Why does the oxide between two bonded silicon wafers change as √t, and when does it grow instead of dissolving?

I have two Czochralski silicon wafers, each 725 µm thick and each containing 8 × 10¹⁷ oxygen atoms per cm³. They are joined by a hydrophilic bond, with a continuous oxide film 2 nm thick between them, and I want to anneal the pair at 1000 °C for 10 hours. I have seen the statement that such a film loses a thickness 4(Cs − Cb)√(Dt/π)/N_O, where Cs is the oxygen solubility and Cb the oxygen content of the wafers.

Where do the 4 and the π come from? Does N_O count oxygen atoms or SiO₂ units, and what happens when Cb is larger than Cs? Can someone derive the law in two independent ways and say what each derivation takes for granted? And will my film get thinner or thicker?

Answer

Under the premises listed below, the thickness lost after a time t is

Δh = h₀ − h(t) = 4(Cs − Cb)√(Dt/π)/N_O.   (1)

Here h₀ is the initial thickness, D is the diffusion coefficient of oxygen in silicon, and N_O is the number of oxygen atoms per unit volume of the oxide, which is twice the number of SiO₂ units. The law carries a sign. For Cb < Cs the film thins, and for Cb > Cs the loss is negative and the film grows.

The first derivation solves the diffusion equation for a concentration field. The second counts the paths of single hopping atoms and uses no differential equation.

1. Conventions and shared premises

In each wafer, x is the distance from the oxide, measured into the silicon. Concentrations are numbers of dissolved oxygen atoms per unit volume of silicon. The solubility Cs is the uniform concentration at which the silicon is in equilibrium with the film, so that no net oxygen passes between them. Write ΔC = Cs − Cb. The thickness h is defined as the film's oxygen content per unit area divided by N_O, so a change smaller than an atomic spacing has a meaning as an average over the area.

Both routes use five premises.

P1. The film is flat, laterally uniform and continuous throughout the anneal, and N_O is constant.

P2. The temperature is constant from t = 0 on. D and Cs are constants, independent of position, concentration and film thickness.

P3. At t = 0 the oxygen in each wafer is dissolved and has the uniform concentration Cb. The bulk has no sources or sinks of oxygen. In particular, precipitation is excluded, even when Cb exceeds Cs.

P4. The film exchanges oxygen with the two wafers and with nothing else. Any oxide formed from trapped water before t = 0 is counted in h₀, and no such water remains.

P5. Each wafer is semi-infinite, and its face is treated as fixed relative to its own crystal lattice. Section 6 relaxes each half of this premise in turn.

Let Q(t) be the net number of oxygen atoms per unit area that one wafer has gained by time t. It is negative if the wafer has given up oxygen. The film holds N_O·h atoms per unit area and feeds two identical wafers, so conservation of oxygen gives

N_O·Δh = 2Q.   (2)

What remains is to find Q.

2. First derivation: the diffusion equation and its similarity solution

Describe the oxygen by a smooth concentration C(x, t), and let its flux in the +x direction obey Fick's law, J = −D ∂C/∂x. With no sources or sinks, conservation of oxygen reads ∂C/∂t = −∂J/∂x, and therefore

∂C/∂t = D ∂²C/∂x²   for x > 0, t > 0.   (3)

Take the silicon at the face to be in local equilibrium with the oxide. The initial and boundary conditions are then

C(x, 0) = Cb,   C(0, t) = Cs,   C(x, t) → Cb as x → ∞.

The equation and all three conditions are unchanged when x is multiplied by any positive factor and t by the square of that factor. This suggests a solution that depends on x and t through x/√t. Put

C = Cb + ΔC·f(η),   η = x/(2√(Dt)).

The derivatives of η are ∂η/∂t = −η/(2t) and ∂η/∂x = 1/(2√(Dt)). Hence

∂C/∂t = −ΔC·η f′/(2t),   D ∂²C/∂x² = ΔC·f″/(4t).

Equating the two removes t and leaves an ordinary differential equation,

f″ + 2η f′ = 0,   f(0) = 1,   f(∞) = 0.

The initial condition and the condition at large x have merged into f(∞) = 0, because t → 0 at fixed x and x → ∞ at fixed t both send η to infinity.

Multiplying by exp(η²) turns the equation into [exp(η²) f′]′ = 0, so f′ = A·exp(−η²) with a constant A. Between η = 0 and infinity f has to change by −1. The Gaussian integral over that range is √π/2, which fixes A = −2/√π. Thus

f(η) = 1 − (2/√π) ∫ exp(−z²) dz, taken from 0 to η,

which is the complementary error function, erfc η = 1 − erf η. The profile is

C(x, t) = Cb + ΔC·erfc[x/(2√(Dt))].   (4)

To see that the trial form has lost nothing, let w be the difference of two bounded solutions, both approaching Cb fast enough at large x for the following integrals to converge there, uniformly over any finite time interval. Then w obeys (3) and vanishes at x = 0. It is bounded and tends to zero at every x as t → 0, so ∫ w² dx starts from zero. Integration by parts over x > 0 gives

d/dt ∫ w² dx = −2D ∫ (∂w/∂x)² dx ≤ 0.

A non-negative quantity that starts at zero and cannot increase stays zero. So w = 0, and (4) is the unique solution in this class.

The flux entering the wafer follows from the slope at the face:

J(0, t) = −D·ΔC·f′(0)/(2√(Dt)) = ΔC·√(D/(πt)).   (5)

It diverges at t = 0, but the divergence is integrable: the integral of 1/√t from 0 to t is 2√t. The oxygen gained by one wafer is

Q = 2ΔC·√(Dt/π).   (6)

The same amount must appear as the area between the profile and the initial level Cb. Integration by parts shows that the integral of erfc η from 0 to ∞ equals that of (2/√π)·η·exp(−η²), which is 1/√π. Since dx = 2√(Dt) dη, the area is 2ΔC·√(Dt/π), in agreement with (6).

Inserting (6) in (2) gives

Δh = 4ΔC·√(Dt/π)/N_O,

which is (1). In this route one factor 2 comes from integrating the 1/√t flux over time, the other factor 2 counts the wafers, and the √π comes from the Gaussian integral.

3. Second derivation: counting random walks

The hopping model

Replace one wafer by planes of sites at x = ja, with j = 1, 2, 3, …, and let j = 0 stand for the oxide. Initially each plane holds on average Cb·a oxygen atoms per unit area. At intervals τ every atom hops to one of the two neighbouring planes, each with probability 1/2, independently of the other atoms and of its own earlier hops. After n steps the elapsed time is t = nτ.

An unhindered atom has a mean square displacement of na² after n steps, because the steps are independent and have zero mean. Define D by the Einstein relation, which sets this mean square equal to 2Dt. Then

D = a²/(2τ).   (7)

Two rules describe the oxide. First, an atom that hops to j = 0 is captured. Second, at each step the oxide emits a mean number g of atoms per unit area into plane 1, and g does not depend on how much oxygen the wafer holds. An atom that is captured and later released counts as a newly emitted atom.

The definition of the solubility fixes g. Suppose every plane holds Cs·a atoms per unit area. Each plane with j ≥ 2 then receives half of that number from either side and keeps its population. Plane 1 receives Cs·a/2 from plane 2 and g from the oxide. The uniform state is stationary if

g = Cs·a/2.

Because the atoms move independently, the net gain of the wafer splits into two terms that can be counted separately:

Q = B − A₀.

A₀ is the mean number of original atoms per unit area that the oxide has captured. B is the mean number of emitted atoms per unit area that are in the wafer at time t.

Counting the captured atoms

Let Sₙ be the net number of steps that an unhindered walk has made toward the oxide after n steps. Let Mₙ be the largest of S₀ = 0, S₁, …, Sₙ, that is, the farthest advance so far. An atom that starts on plane j has been captured by step n when Mₙ ≥ j. Writing P for a probability and ⟨ ⟩ for a mean, and adding over the starting planes,

A₀ = Cb·a·Σ P(Mₙ ≥ j) = Cb·a·⟨Mₙ⟩,   (8)

where the sum runs over j ≥ 1. The last equality holds because a walk whose maximum is M is counted once in each of the terms j = 1, …, M.

Counting the emitted atoms

B depends on g and on the hopping rules, and neither involves Cb. We may therefore evaluate it for any convenient Cb. Choose Cb = Cs. The wafer is then stationary, Q = 0, and B must equal the number captured, which by (8) is Cs·a·⟨Mₙ⟩. This value of B holds for every Cb, so

Q = ΔC·a·⟨Mₙ⟩.   (9)

The problem is now to find the mean farthest advance of a coin-tossing walk.

The reflection argument

Divide the paths with Mₙ ≥ j into those that end at Sₙ ≥ j and those that end at Sₙ ≤ j − 1. Every path that ends at Sₙ ≥ j has reached j, so the first group has probability P(Sₙ ≥ j).

For a path in the second group, reverse every step after its first arrival at j. The new path ends at 2j − Sₙ, which is at least j + 1. Applying the same operation again restores the original path, so the second group is in one-to-one correspondence with the paths that end at j + 1 or beyond. All paths of n steps are equally probable, and therefore

P(Mₙ ≥ j) = P(Sₙ ≥ j) + P(Sₙ ≥ j + 1).   (10)

Sum this over j ≥ 1. The first terms add up to the mean of the positive part of Sₙ, which by symmetry is ⟨|Sₙ|⟩/2. The second terms give the same sum without its first member, P(Sₙ ≥ 1). By symmetry again, P(Sₙ ≥ 1) = [1 − P(Sₙ = 0)]/2. Hence

⟨Mₙ⟩ = ⟨|Sₙ|⟩ − [1 − P(Sₙ = 0)]/2.   (11)

Take an even number of steps, n = 2m. The walk is back at its start if m of the steps go each way, which has probability

uₘ = (2m)!/[(m!)²·4ᵐ].

To find ⟨|Sₙ|⟩, follow it step by step. Away from zero, |S| rises or falls by 1 with equal probability, and its mean change is nil. At zero, |S| rises by 1 whichever way the step goes. The walk cannot be at zero after an odd number of steps, so

⟨|S₂ₘ|⟩ = u₀ + u₁ + … + uₘ₋₁.

The definition of uₖ gives uₖ₊₁ = uₖ·(2k + 1)/(2k + 2), which can be rearranged as

uₖ = 2(k + 1)·uₖ₊₁ − 2k·uₖ.

The sum telescopes to ⟨|S₂ₘ|⟩ = 2m·uₘ. Substituting in (11),

⟨M₂ₘ⟩ = (2m + 1/2)·uₘ − 1/2.   (12)

For two steps this gives 3/4. Direct counting agrees, since the four paths have maxima 2, 1, 0 and 0.

Many steps

Stirling's series gives uₘ = [1 − 1/(8m) + O(1/m²)]/√(πm). With m = n/2, equation (12) becomes

⟨Mₙ⟩ = √(2n/π)·[1 + 1/(4n) + O(1/n²)] − 1/2.   (13)

The leading term is √(2n/π). It is also the leading term for odd n, because ⟨Mₙ⟩ cannot decrease with n and so lies between its values at the neighbouring even numbers.

By (7), na² = 2Dt, and so a·√(2n/π) = 2√(Dt/π). For n → ∞ at fixed D and t, equation (9) therefore gives Q = 2ΔC·√(Dt/π), and the balance (2) gives

Δh = 4ΔC·√(Dt/π)/N_O.

This is (1) again. Here the √π comes from Stirling's formula, and the length 2√(Dt/π) is the mean farthest advance of one atom toward the oxide. The sign has a direct reading too. Each face captures the original oxygen from an effective depth 2√(Dt/π), and the film refills that same effective depth to the concentration Cs. The film grows when the first amount exceeds the second.

4. Your anneal

For a model of the wafer pair at 1000 °C, assume Cs = 10¹⁷ cm⁻³, D = 10⁻¹¹ cm²/s and N_O = 4.4 × 10²² cm⁻³. These are assumed round parameters, so the numbers below are results of the model. The temperature enters through the values of Cs and D.

Your Cb = 8 × 10¹⁷ cm⁻³ exceeds the assumed Cs, so the model film grows. After 10 hours, √(Dt) = 6 µm. At each face the oxide has captured 5.42 × 10¹⁴ original atoms per cm², while 6.77 × 10¹³ emitted atoms per cm² are in the wafer. The net transfer to the film is 4.74 × 10¹⁴ atoms per cm² from each side. By (2) the film gains 0.215 nm and reaches a thickness of 2.22 nm.

For comparison, take a pair of oxygen-poor wafers with Cb = 10¹⁶ cm⁻³ and the same model parameters. Since this is below Cs, their film thins. Equation (1) gives:

Time (hours) | √(Dt) (µm) | Gain, your pair (nm) | Loss, oxygen-poor pair (nm)
1 | 1.90 | 0.0681 | 0.00876
10 | 6 | 0.215 | 0.0277
100 | 19.0 | 0.681 | 0.0876

Doubling either change takes four times as long. The change does not depend on h₀ as long as the film exists. For a thinning film, setting Δh = h₀ in (1) gives the time at which it would be used up,

t* = π·(N_O·h₀)²/[16D·(Cs − Cb)²].   (14)

Premise P1 cannot hold beyond this time. For the oxygen-poor pair with your initial thickness, t* = 5.21 × 10⁴ hours.

If the wafers have different initial concentrations Cb₁ and Cb₂ but the same D and Cs, equation (6) applies to each separately. Adding the two gains,

Δh = 2(2Cs − Cb₁ − Cb₂)·√(Dt/π)/N_O.   (15)

The sign is then set by the mean of the two concentrations. One of your wafers bonded to an oxygen-poor one gives a net growth of 0.0939 nm in 10 hours, with oxygen entering the film on one side and leaving it on the other.

The plot below shows the film thickness against annealing time, from (1) and (15), for your pair (Cb = 8 × 10¹⁷ cm⁻³), the oxygen-poor pair (Cb = 10¹⁶ cm⁻³) and the mixed pair with one wafer of each kind, all with h₀ = 2 nm and the same assumed Cs, D and N_O. Each curve leaves h₀ as √t, quickly at first and then ever more slowly, upward for your pair and downward for the oxygen-poor one. The mixed pair lies midway between the two, and its film grows because the mean of its two concentrations exceeds Cs.

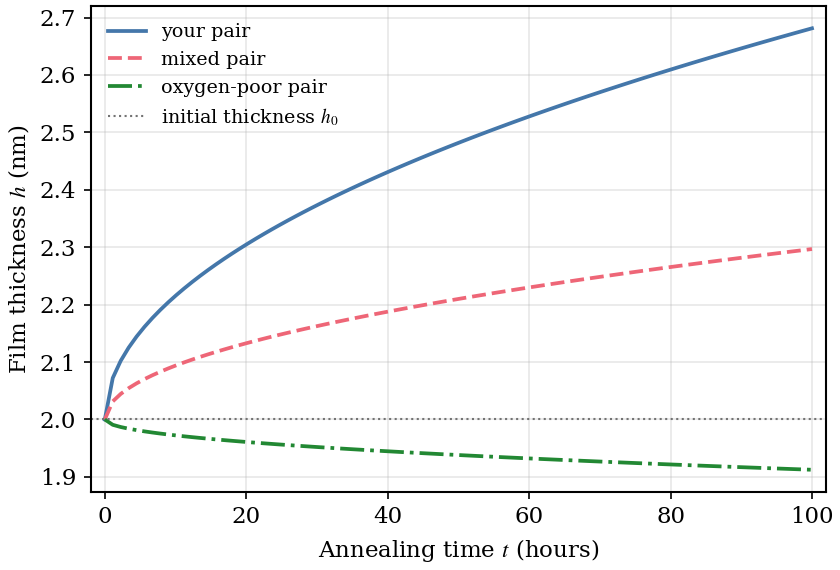

5. What each route assumes

Both routes rest on P1 to P5 and on the balance (2), so their agreement is no test of those premises. An interface without oxide, or one with separate oxide islands, lies outside P1. A wafer in which oxygen precipitates during the anneal lies outside P3.

The diffusion-equation route

This route adds three assumptions: that a smooth concentration field describes the oxygen, that the flux obeys Fick's law, and that the concentration at the face equals Cs from the first instant. The last one means that the interface reaction offers no resistance to the transfer of oxygen, since it has to supply the flux (5) however large that is.

The route needs no picture of how an atom moves. It contains no hop length or hop time, and it obtains the √t dependence at all t > 0 from the scaling symmetry of (3) and its conditions.

The random-walk route

This route assumes independent atoms making unbiased hops of one length at regular intervals, without memory. It assumes capture at the first arrival, and emission at a constant rate fixed by equilibrium. To reach (1) it also needs n ≫ 1, which by (7) means √(Dt) ≫ a.

It assumes neither Fick's law nor a boundary value of the concentration. The boundary value can instead be derived. A path from plane i to plane j that avoids the oxide is as probable as the reversed path from j to i. Summing over i, the number of original atoms on plane j is Cb·a times the probability that a walk starting at j survives, which is 1 − P(Mₙ ≥ j). The stationary case Cb = Cs then shows that the emitted atoms on that plane number Cs·a·P(Mₙ ≥ j). The concentration on plane j is therefore

Cⱼ = Cb + ΔC·P(Mₙ ≥ j).   (16)

For j = 1 and n = 2m, equation (10) gives P(Mₙ ≥ 1) = 1 − uₘ, because S₂ₘ is even. Thus

C₁ = Cs − ΔC·uₘ,

which tends to Cs as the number of steps grows. The boundary condition of the first route emerges as a limit. Likewise, the central limit theorem turns (10) into erfc[j/√(2n)] = erfc[x/(2√(Dt))], so that (16) becomes the profile (4).

The two routes use the same D. For a localized cloud of atoms in an unbounded crystal, multiplying (3) by x² and integrating twice by parts gives d⟨x²⟩/dt = 2D. This is the Einstein relation that defined D in (7).

The routes differ at short times. In the first step the walk transfers the finite amount ΔC·a/2 in the time τ, whereas the flux (5) has no upper bound. From (9) and (12), the ratio of the walk's Δh to that of (1) is 0.826 after 10 steps and 0.940 after 100. For large n, the term −1/2 in (13) makes this ratio

1 − (a/4)·√(π/(Dt)) + O(1/n).   (17)

With an assumed hop length a = 0.2 nm, your anneal has n = 1.80 × 10⁹ steps, and the ratio falls short of 1 by 1.48 × 10⁻⁵.

6. The two parts of premise P5

Finite wafer thickness

Give each wafer a thickness L and a back face that passes no oxygen. With ℓ = 2√(Dt), the solution of (3) is

C = Cb + ΔC·Σ (−1)ᵏ·{erfc[(2kL + x)/ℓ] + erfc[(2kL + 2L − x)/ℓ]},

summed over k ≥ 0. Each term obeys (3) and vanishes inside the wafer as t → 0. Each pair is symmetric about x = L, so the flux there is zero. At x = 0 the sum telescopes to 1, so C = Cs there. Differentiating at x = 0 gives

J(0, t) = ΔC·√(D/(πt))·[1 + 2Σ (−1)ᵏ·exp(−k²L²/(Dt))],   (18)

now summed over k ≥ 1. The series alternates and its terms decrease in size, so the bracket lies between 1 − 2exp(−L²/(Dt)) and 1. At earlier times the lower bound is closer to 1. The magnitude of Δh therefore falls below that given by (1) by a fraction of at most 2exp(−L²/(Dt)).

"Thick" thus means L² ≫ Dt. For your anneal the model gives L²/(Dt) = 1.46 × 10⁴. For oxygen-poor wafers of the same thickness at the time t*, it gives L²/(Dt) = 2.80, and the bound on the fractional shortfall is 0.12.

Motion of the faces

Dissolving oxide releases silicon, and growing oxide consumes it. Suppose that this silicon is added to or taken from the wafer faces, at an atomic density N_Si, and that the wafers move freely to accommodate the change of volume. In the frame of its own lattice, each face then lies at x = −s(t), with s > 0 for a thinning film.

Two oxygen atoms are released for each silicon atom, so the oxygen released per unit area at one face is

2N_Si·s = N_O·Δh/2.

This oxygen either diffuses away or stays in the newly added silicon at the concentration Cs. With J the diffusive flux at the moving face,

(2N_Si − Cs)·ds/dt = J.

Try s = 2λ√(Dt) with a constant λ. The face then stays at η = −λ, and the solution of (3) that equals Cs there is

C = Cb + ΔC·erfc(η)/(1 + erf λ).

It gives J = ΔC·√(D/(πt))·exp(−λ²)/(1 + erf λ), while ds/dt = λ√(D/t). The time cancels from the balance at the face, leaving

√π·λ·exp(λ²)·(1 + erf λ) = ΔC/(2N_Si − Cs).   (19)

The thickness lost is Δh = 8N_Si·λ·√(Dt)/N_O, so the √t law survives the motion of the faces. By (19), the ratio of this loss to that of (1) is

[2N_Si/(2N_Si − Cs)]·exp(−λ²)/(1 + erf λ).

For Cs and Cb much smaller than N_Si, equation (19) gives λ ≈ ΔC/(2√π·N_Si), and erf λ ≈ 2λ/√π. To first order the ratio is

1 + Cs/(2N_Si) − (Cs − Cb)/(π·N_Si).   (20)

The fixed face of P5 is therefore the limit of a dilute oxygen solution. With an assumed N_Si = 5 × 10²² cm⁻³, solving (19) for your wafers gives λ = −3.95 × 10⁻⁶, and the motion of the faces raises the model's growth of 0.215 nm by a fraction 5.46 × 10⁻⁶.